Dear colleague,

If you feed the perturbation coefficients of an $x^{2M}$ oscillator into Padé approximants, you obtain a lower and an upper bound on its ground-state energy. I will show you, from the premises below, that these bounds close on the energy for $M=2$ and $M=3$, and that for $M\ge4$ they stay apart however many coefficients you supply. At the end I work out the bounds for the quartic oscillator.

**Conventions and premises**

I set $\hbar$, the mass and the harmonic frequency equal to one and take

$$H=-\frac12\frac{d^2}{dx^2}+\frac12x^2+g\,x^{2M},\qquad M=2,3,\dots$$

I abbreviate $k=M-1$, and $\simeq$ means that the ratio of the two sides tends to one. For $g>0$ the ground-state energy is $E(g)$, and its Rayleigh–Schrödinger series is $\tfrac12+\sum_{n\ge1}a_ng^n$. I ask you to accept three premises.

1. *Analyticity.* $E(g)$ continues analytically to the plane cut along the negative real axis and is continuous up to both edges of the cut, with $\operatorname{Im}E(-\lambda+i0)>0$ for every $\lambda>0$. It tends to $\tfrac12$ as $g\to0$ in the cut plane, and the perturbation series is its asymptotic expansion as $g\to0^+$.

2. *Strong coupling.* As $|g|\to\infty$ in the cut plane, edges included, $E\simeq\varepsilon_M\,g^{1/(M+1)}$ with $\varepsilon_M>0$. This is the power of $g$ that the rescaling $x\to g^{-1/(2M+2)}x$ extracts from both the kinetic and the anharmonic term.

3. *Tunnelling.* As $\lambda\to0^+$, $\operatorname{Im}E(-\lambda+i0)$ is asymptotically equal to half the decay rate that the leading WKB approximation gives for the lowest level in the potential $\tfrac12x^2-\lambda x^{2M}$.

The Padé approximant $[N'/N]$ of a series in $g$ is the ratio of polynomials of degrees at most $N'$ and $N$, with a denominator that does not vanish at $g=0$, whose Taylor series agrees with the given one through $g^{N'+N}$.

**The energy as a Stieltjes integral**

Let $F(z)$ be analytic in the cut plane and real on the positive axis, with $F\to0$ at infinity and $zF\to0$ at the origin. Apply Cauchy's formula on a contour made of a large circle, the two edges of the cut and a small circle round the origin. Both circles drop out in the limit. The values on the two edges are complex conjugates, so what remains is

$$F(z)=-\frac1\pi\int_0^\infty\frac{\operatorname{Im}F(-s+i0)}{s+z}\,ds .\tag{1}$$

By premises 1 and 2, the function $f(g)=[E(g)-\tfrac12]/g$ meets these conditions. On the upper edge its imaginary part is $-\operatorname{Im}E(-s+i0)/s$. Substituting $s=1/t$ in (1) gives

$$f(g)=\int_0^\infty\frac{w(t)\,dt}{1+gt},\qquad w(t)=\frac1\pi\operatorname{Im}E\!\left(-\frac1t+i0\right).\tag{2}$$

The weight $w$ is continuous and positive by premise 1. Small $t$ corresponds to strong coupling, and premise 2 gives

$$w(t)\simeq\frac{\varepsilon_M}{\pi}\sin\!\left(\frac{\pi}{M+1}\right)t^{-1/(M+1)},\qquad t\to0,\tag{3}$$

which diverges but is integrable.

**The weight at large $t$**

Large $t$ corresponds to small $\lambda=1/t$, so we need the decay rate of premise 3. The potential returns to zero at $x=\pm x_0$, where $x_0=(2\lambda)^{-1/(2k)}$. For $0<x<x_0$, write twice the potential as $\kappa^2$, with

$$\kappa=x\,r,\qquad r=\sqrt{1-(x/x_0)^{2k}} .$$

For a level at energy $\tfrac12$, the local decay constant under the barrier is $\sqrt{\kappa^2-1}$, which at leading WKB order is $\kappa-1/(2\kappa)$. The solution that decreases outwards is therefore

$$\psi=\frac{C}{\sqrt\kappa}\exp\left[-\int_0^x\kappa\,dx'-\frac12\int_x^{x_0}\frac{dx'}{\kappa}\right].$$

Changing the variable to $r$ gives

$$\int_x^{x_0}\frac{dx'}{\kappa}=\frac1{2k}\ln\frac{1+r}{1-r}.$$

At fixed $x$ and large $x_0$ we have $1-r\simeq\tfrac12(x/x_0)^{2k}$, so this integral becomes $\ln(2^{1/k}x_0/x)$, while $\kappa$ becomes $x$. Then $\psi$ reduces to $C\,(2^{1/k}x_0)^{-1/2}e^{-x^2/2}$. Matching it to the normalised harmonic ground state $\pi^{-1/4}e^{-x^2/2}$ fixes

$$C^2=\frac{2^{1/k}x_0}{\sqrt\pi}.$$

At the outer end of the barrier the exponent in $\psi$ equals $-S/2$, where $S=2\int_0^{x_0}\kappa\,dx$. With $u=(x/x_0)^2$ this is a beta integral:

$$S=b\,x_0^2,\qquad b=\int_0^1\sqrt{1-u^k}\,du=\frac{\Gamma(1+1/k)\,\Gamma(3/2)}{\Gamma(3/2+1/k)} .\tag{4}$$

The WKB connection formula at a linear turning point continues $\psi$ into an outgoing wave of probability current $C^2e^{-S}$. There are two exits, so the decay rate is $2C^2e^{-S}$, and premise 3 gives $\pi w\simeq C^2e^{-S}$. Since $x_0^2=(t/2)^{1/k}$, the result for $t\to\infty$ is

$$w(t)\simeq K\,S^{1/2}e^{-S},\qquad S=\left(\frac t\tau\right)^{1/k},\tag{5}$$

with the constants

$$\tau=\frac{2}{b^k},\qquad K=\frac{2^{1/k}}{\pi^{3/2}\,b^{1/2}} .$$

From here on, $S$ denotes $(t/\tau)^{1/k}$ for all $t>0$.

**The coefficients are moments**

By (3) and (5), all the moments

$$\mu_n=\int_0^\infty t^n\,w(t)\,dt,\qquad n=0,1,2,\dots$$

are finite. Insert into (2) the identity

$$\frac1{1+gt}=\sum_{n=0}^{p-1}(-gt)^n+\frac{(-gt)^p}{1+gt}.$$

For $g>0$ the last term contributes at most $\mu_pg^p$ in magnitude, so $\sum_n(-g)^n\mu_n$ is the asymptotic series of $f$. A function has at most one asymptotic power series, and hence

$$a_{n+1}=(-1)^n\mu_n .\tag{6}$$

Your perturbation coefficients are thus, up to sign, the moments of a positive weight.

To find their growth, integrate the right side of (5) against $t^n$. With $t=\tau S^k$ and $dt=k\tau S^{k-1}dS$ the integral is a gamma function, and

$$\mu_n\simeq kK\,\tau^{n+1}\,\Gamma\!\left(kn+k+\tfrac12\right),\qquad n\to\infty .\tag{7}$$

The replacement of $w$ by its tail is justified as follows. For any relative tolerance there is a $t_1$ beyond which (5) holds to that tolerance. The range $t<t_1$ contributes at most a constant times $t_1^n$, with either weight, and the gamma function outgrows every such power.

By (6) and (7), $|a_n|\simeq kK\tau^n\,\Gamma\big((M-1)n+\tfrac12\big)$. The perturbation series therefore has zero radius of convergence for every $M\ge2$.

**Padé approximants as bounds**

Fix $g>0$. For a real polynomial $q(t)$ define

$$J[q]=\int_0^\infty\left[2q-(1+gt)\,q^2\right]w\,dt .$$

Expanding the square in the following integrand and using (2), you can verify that

$$f(g)-J[q]=\int_0^\infty\frac{\left[1-(1+gt)\,q\right]^2}{1+gt}\,w\,dt\ \ge\ 0 .\tag{8}$$

Each polynomial thus gives a lower bound on $f$. Let $L_N$ be the largest such bound among polynomials $q=\sum_{i=0}^{N-1}q_it^i$. In terms of the vector $\mathbf q$ of coefficients, $J=2\,\mathbf q^{T}\mathbf v-\mathbf q^{T}A\,\mathbf q$, where

$$v_i=\mu_i,\qquad A_{ij}=\mu_{i+j}+g\,\mu_{i+j+1},\qquad i,j=0,\dots,N-1 .$$

The matrix $A$ is positive definite, because its quadratic form is $\int(1+gt)q^2w\,dt$. The maximum lies at $\mathbf q=A^{-1}\mathbf v$ and equals

$$L_N=\mathbf v^{T}A^{-1}\mathbf v .\tag{9}$$

Raising $N$ enlarges the set of trial polynomials, so $L_N\le L_{N+1}\le f$.

To identify $L_N$ as a Padé approximant, I use Gauss's quadrature theorem. For a positive weight on $(0,\infty)$ with finite moments, the orthogonal polynomial $P_N$ of degree $N$ has $N$ simple positive zeros $t_j$, and there are positive numbers $\rho_j$ such that

$$\sum_{j=1}^N\rho_j\,t_j^{\,n}=\mu_n,\qquad n=0,\dots,2N-1 .\tag{10}$$

The condition $A\mathbf q=\mathbf v$ says that the polynomial $R=1-(1+gt)q$ is orthogonal, with weight $w$, to all polynomials of degree below $N$. Its own degree is at most $N$, so it is a multiple of $P_N$. It therefore vanishes at each $t_j$, which gives $q(t_j)=1/(1+gt_j)$.

The bracket in $J$ equals $q+qR$, and the second term integrates to zero by orthogonality. Applying (10) to the first term gives

$$L_N=\int_0^\infty q\,w\,dt=\sum_{j=1}^N\frac{\rho_j}{1+gt_j}.\tag{11}$$

Since $t_j$ and $\rho_j$ do not depend on $g$, this is a ratio of polynomials in $g$ of degrees $N-1$ and $N$. By (10), its Taylor coefficients are $(-1)^n\mu_n$ through order $2N-1$. Hence $L_N$ is the approximant $[N-1/N]$ of $f$.

For the upper bound, write (2) as

$$f(g)=\mu_0-g\int_0^\infty\frac{t\,w(t)\,dt}{1+gt}.$$

The weight $tw$ is positive and has moments $\mu_{n+1}$. Let $L_N'$ be the expression (9) with every moment index raised by one. It is a lower bound on the last integral and does not decrease with $N$. Consequently

$$U_N=\mu_0-g\,L_N'\tag{12}$$

satisfies $f\le U_{N+1}\le U_N$. Its numerator and denominator have degree at most $N$, and it reproduces the series through $g^{2N}$, so it is the approximant $[N/N]$ of $f$.

In terms of the energy we have obtained

$$E_N^-=\tfrac12+gL_N\ \le\ E(g)\ \le\ \tfrac12+gU_N=E_N^+ .\tag{13}$$

The lower bound uses $a_1,\dots,a_{2N}$ and is the approximant $[N/N]$ of the energy series. The upper bound uses $a_1,\dots,a_{2N+1}$ and is its approximant $[N+1/N]$. Both sequences are monotone and bounded, so for every $M$ they have limits $E_\infty^-$ and $E_\infty^+$. I call the series *Padé summable* when both limits equal $E(g)$.

Notice that (9) and (12) are built from the moments alone, and that the inequality (8) needs nothing of the weight but that it be non-negative. The same $L_N$ and $U_N$ therefore enclose $\int\tilde w\,dt/(1+gt)$ for *every* non-negative weight $\tilde w$ with the moments $\mu_n$.

**Carleman's condition and the cases $M=2,3$**

A Stieltjes moment problem is called *determinate* if just one non-negative measure on $[0,\infty)$ has the given moments. Carleman's theorem states that the moments of such a measure define a determinate problem if

$$\sum_{n=1}^\infty\mu_n^{-1/(2n)}=\infty .\tag{14}$$

Stirling's formula applied to (7) gives

$$\ln\mu_n=kn\ln(kn)-kn+n\ln\tau+O(\ln n).$$

Dividing by $-2n$ and exponentiating, we find

$$\mu_n^{-1/(2n)}\simeq\tau^{-1/2}\left(\frac{e}{kn}\right)^{k/2}.\tag{15}$$

By comparison with $\sum n^{-k/2}$, the sum in (14) diverges for $k\le2$ and converges for $k\ge3$. For the quartic oscillator its terms fall as $n^{-1/2}$, and for the sextic oscillator as $1/n$, so the condition holds in both cases. For $M\ge4$ they fall as $n^{-3/2}$ or faster, and it fails. Replacing $\mu_n$ by $\mu_{n+1}$ changes the logarithm by $O(\ln n)$, so (15) and these conclusions also apply to the weight $tw$.

Determinacy forces the bounds to close, as I now show. By (11), $L_N$ is the integral of $1/(1+gt)$ over the measure $\nu_N$ that places the mass $\rho_j$ at each point $t_j$. All these measures have total mass $\mu_0$. By Helly's selection theorem, some subsequence converges to a non-negative measure $\nu$ on $[0,\infty)$.

No part of any moment escapes to infinity in this limit. Indeed, once $2N-1\ge n+1$, equation (10) gives, for any $T>0$,

$$\int_{t>T}t^n\,d\nu_N\le\frac1T\int t^{n+1}\,d\nu_N=\frac{\mu_{n+1}}{T},$$

and this bound is independent of $N$. Hence $\nu$ has all the moments $\mu_n$. If the problem is determinate, $\nu$ must be $w\,dt$.

The function $1/(1+gt)$ is bounded and continuous, so $L_N\to f$ along the subsequence. Since $L_N$ is monotone, the whole sequence has this limit. The same argument for the weight $tw$ gives $U_N\to f$. We have proved that

$$E_\infty^-=E(g)=E_\infty^+\qquad\text{for }M=2,3\text{ and every }g>0 .\tag{16}$$

**The gap for $M\ge4$**

Carleman's condition is a sufficient one, so its failure does not by itself separate the limits. To separate them I will construct two further non-negative weights with the same moments.

For $k\ge3$ the angle $\theta=\pi/k$ lies strictly between $0$ and $\pi/2$. Define

$$h(t)=e^{-S}\sin(S\tan\theta)=\operatorname{Im}\exp\!\left(-\frac{S\,e^{-i\theta}}{\cos\theta}\right).$$

The coefficient $e^{-i\theta}/\cos\theta$ has real part one, so Euler's integral gives, for $\sigma>0$,

$$\int_0^\infty S^{\sigma-1}e^{-S}\sin(S\tan\theta)\,dS=\Gamma(\sigma)\,(\cos\theta)^\sigma\sin(\sigma\theta).$$

With $t=\tau S^k$, the $n$th moment of $h$ is $k\tau^{n+1}$ times this integral at $\sigma=k(n+1)$. There $\sigma\theta=(n+1)\pi$ and the sine vanishes. Every moment of $h$ is therefore zero.

Next consider the product $w(t)\,e^{S}$. It is continuous and positive, and it tends to infinity at both ends of the range, by (3) and (5). It thus has a positive minimum $c$, which depends on $M$ but not on $g$. Since $|h|\le e^{-S}$, the two weights

$$w_\pm=w\pm c\,h$$

are non-negative, and both have the moments $\mu_n$.

To find their Stieltjes integrals, apply (1) to

$$\Phi(z)=\exp\!\left[-\frac{(z/\tau)^{1/k}}{\cos\theta}\right],$$

with the principal branch of the root. In the cut plane the phase of that root is at most $\theta$ in magnitude, so $|\Phi|\le\exp(-|z/\tau|^{1/k})$ and the conditions for (1) are met. On the upper edge, $\operatorname{Im}\Phi(-t+i0)=-h(t)$. Setting $z=1/g$ in (1) then gives

$$\int_0^\infty\frac{h(t)\,dt}{1+gt}=\frac\pi g\,\Phi(1/g).\tag{17}$$

If you put $w_\pm$ in place of $w$ in (2), the energy $\tfrac12+gf$ becomes $E(g)\pm\delta(g)$, where

$$\delta(g)=\pi c\,\exp\!\left[-\frac{(\tau g)^{-1/k}}{\cos(\pi/k)}\right]>0 .$$

As $g\to0^+$, $\delta$ vanishes faster than any power of $g$, so the three functions $E$ and $E\pm\delta$ share one perturbation series. The bounds (13) enclose all three at every $N$, because they hold for every non-negative weight with these moments. Passing to the limit gives

$$E_\infty^-\le E-\delta<E<E+\delta\le E_\infty^+\qquad\text{for }M\ge4\text{ and every }g>0 .\tag{18}$$

The two Padé sequences converge, but their limits differ by at least $2\delta(g)$, and neither limit is the energy. Together, (16) and (18) show that under premises 1 to 3 the ground-state series is Padé summable for $M=2$ and $M=3$ and for no higher $M$.

**Numbers for the quartic oscillator**

For $M=2$ we have $k=1$, $b=2/3$, $\tau=3$ and $K=\sqrt6/\pi^{3/2}$. The terms of Carleman's sum behave as $\sqrt{e/(3n)}$, and (16) applies.

To generate the coefficients, write the ground state as $e^{-x^2/2}\sum_ng^nu_n(x)$, with $u_0=1$ and $u_n(0)=0$ for $n\ge1$. At order $g^n$ the Schrödinger equation reads

$$-\tfrac12u_n''+x\,u_n'=\sum_{j=1}^{n}a_j\,u_{n-j}-x^4u_{n-1}.$$

It is solved by an even polynomial $u_n=\sum_{i=1}^{2n}u_{n,i}\,x^{2i}$. Comparing the coefficients of $x^{2i}$ for $i\ge1$ gives

$$2i\,u_{n,i}=(i+1)(2i+1)\,u_{n,i+1}+\sum_{j=1}^{n-1}a_j\,u_{n-j,i}-u_{n-1,i-2},$$

where $u_{0,0}=1$ and coefficients outside the stated ranges are zero. You solve this downwards from $i=2n$ to $i=1$, and the constant term of the equation then gives $a_n=-u_{n,1}$. Nine orders yield, through (6), these moments:

| $n$ | $\mu_n$ |
|---|---|
| 0 | 0.7500000 |
| 1 | 2.625000 |
| 2 | 20.81250 |
| 3 | 241.2891 |
| 4 | 3580.980 |
| 5 | 63982.81 |
| 6 | 1329734 |
| 7 | 3.144821 × 10⁷ |
| 8 | 8.335416 × 10⁸ |

I take the coupling $g$ = 0.1 and evaluate (9), (12) and (13). The last column below is the plain partial sum of the energy series through $g^{2N+1}$, which uses the same coefficients as $E_N^+$. All energies are in units of the harmonic quantum.

| $N$ | $E_N^-$ | $E_N^+$ | $E_N^+-E_N^-$ | Partial sum |
|---|---|---|---|---|
| 1 | 0.5555556 | 0.5603586 | 0.0048 | 0.5696 |
| 2 | 0.5587703 | 0.5592953 | 5.2 × 10⁻⁴ | 0.5812 |
| 3 | 0.5590915 | 0.5591705 | 7.9 × 10⁻⁵ | 0.6502 |
| 4 | 0.5591364 | 0.5591511 | 1.5 × 10⁻⁵ | 1.1693 |

Diagonalising $H$ in the lowest 30 even harmonic-oscillator states gives the ground-state energy 0.5591463, which lies inside all four intervals. From row to row the partial sums move away from this value, while the lower bounds rise and the upper bounds fall towards it. The nine coefficients whose direct sum is 1.1693 thus give you the energy between 0.5591364 and 0.5591511, and by (16) the width of this interval tends to zero as you add further orders.

Compare the bounds $E_N^\pm$ for $N=2$ and $N=4$ with the energy from the same diagonalisation, plotted below for the quartic oscillator at couplings up to $g=1$. Although the series has zero radius of convergence, each pair encloses the energy over the whole range, and the pair from nine coefficients lies inside the pair from five. Both intervals widen as $g$ grows, so at stronger coupling you need more orders for the same accuracy.

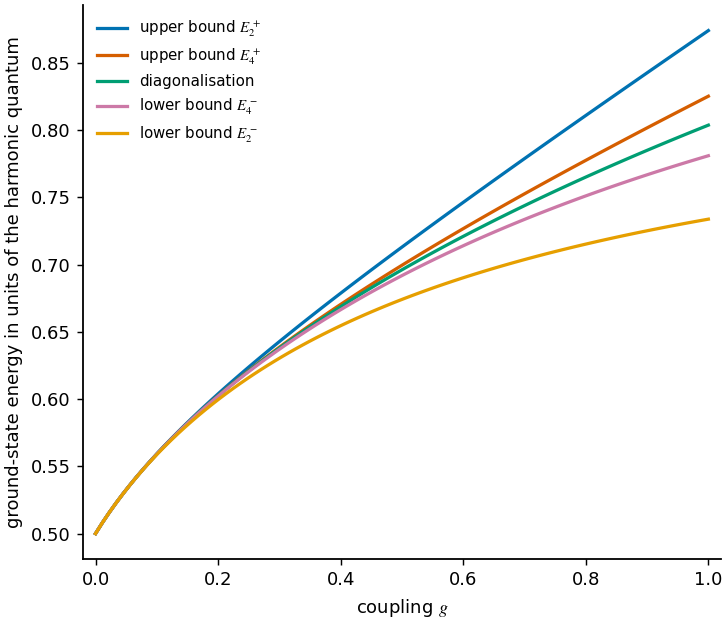

With best regards